# When is the damage deep enough to ignore its bottom?

A model porous film has silanols down to depth $H=50$ nm, and a vapour caps them from above. Let $u(z)$ be the vapour dose received at depth $z$, scaled so that a fraction $e^{-u}$ of the silanols remains. With constant diffusivity and no crowding, diffusion supplies what capping consumes:

$$\ell^2u''=1-e^{-u},\qquad u(0)=\tau,\qquad u'(H)=0.$$

Here $\ell$ is the penetration length and $\tau$ is the exposure time divided by 12 s.

Integrating over depth gives the capped thickness, $H(1-R)=-\ell^2u'(0)$, where $R$ is the mean remaining fraction. Multiplying by $u'$ and integrating gives $u'(0)$. With $F(u)=u+e^{-u}$ and $u_H=u(H)$,

$$H(1-R)=\ell\sqrt{2[F(\tau)-F(u_H)]}.$$

If almost no vapour reaches the bottom, $F(u_H)\to1$, and

$$R\approx1-\frac{X}{H},\qquad X=\ell\sqrt{2(\tau-1+e^{-\tau})}.$$

For small $u_H$, the neglected term is $F(u_H)-1\approx u_H^2/2$. Being quadratic, it is forgiving. At 60 s, $\tau=5$, and a 1 % error in $X$ allows $u_H^2/2\approx0.02\times4.0$, so $u_H\approx0.4$. About a third of the bottom silanols may already be capped.

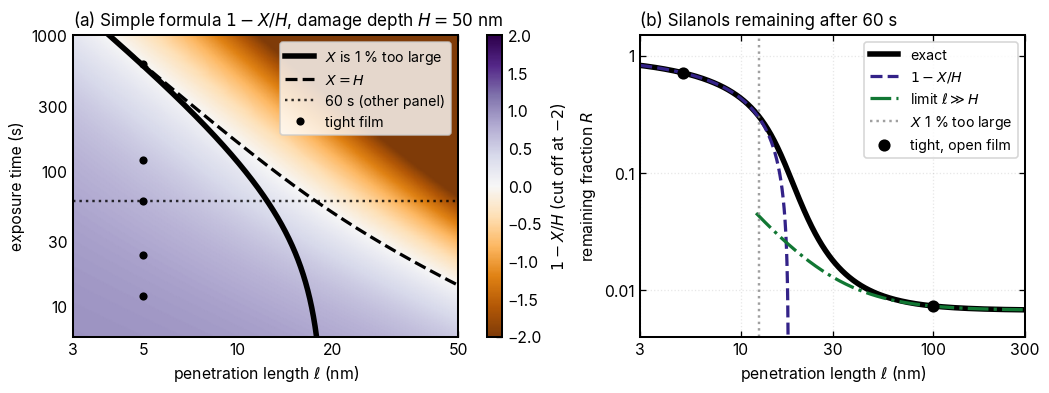

## The range

In (a), the formula is good to 1 % in $X$ to the left of the solid curve. On the 60 s line that means $\ell\lesssim12$ nm, where $X$ is about 70 % of $H$.

Lower down, the solid curve turns steep. For small $\tau$ the equation is linear and the true capped thickness is $X\tanh(H/\ell)$. The 1 % limit then no longer depends on time: $H/\ell=2.65$, or $\ell\approx19$ nm, which the curve approaches from the left.

In (b), follow the blue dashed line to where it plunges, then read the black curve directly above. The formula predicts zero there, so that height is its entire error in $R$, more than ten times the 0.007 at the grey line.